A magnetic memory cell must hold its bit when hot, yet flip when a write current asks it to. Heat reverses it by whichever path has the lower barrier: all moments turn together, or a domain wall crosses the disc. With $10^9$ thermal attempts per second, a barrier of $40\,k_BT$ gives one cell a mean life of $10^{-9}e^{40}\approx 2.4\times10^8$ s, over seven years. In a memory of $10^9$ such cells, that means about four flips every second. At $60\,k_BT$ the same memory suffers about three in ten years, few enough for error correction to handle.

So suppose you need $60\,k_BT$ at 450 K. The green curves show the model discs that provide it, with the material constants held fixed while thickness and diameter change.

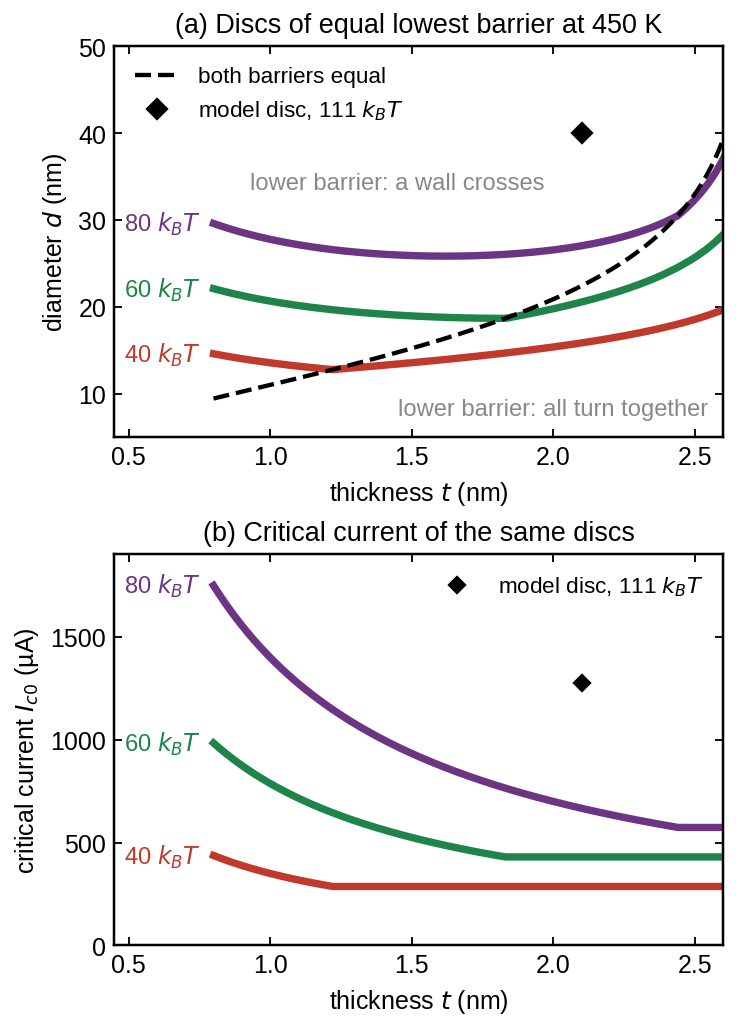

Start in panel (b) and follow green from the left to its corner. The critical current $I_{c0}$, the scale for writing by spin torque, is proportional to the barrier for turning together, because the torque drives the moments as one. Left of the corner, a wall offers heat a cheaper route, so you pay to write against a barrier higher than the one protecting the bit. From the corner onwards, the two are the same and the current stops falling. Now go up to panel (a) at that thickness: green is also at its lowest there. Those two readings are your design, the smallest disc at the least current.

A stricter specification of $80\,k_BT$ forces a choice. The smallest purple disc, about 26 nm across, lies near 1.6 nm thickness, where the current is still about 870 µA. At the purple corner, near 2.4 nm, it is about 570 µA, but the diameter has grown to about 30.5 nm. That saves roughly a third of the current for nearly 40% more area. Choose the thinner disc if packing density decides, the thicker one if the transistor supplying the current does.

The run behind this needed 0.01 s on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
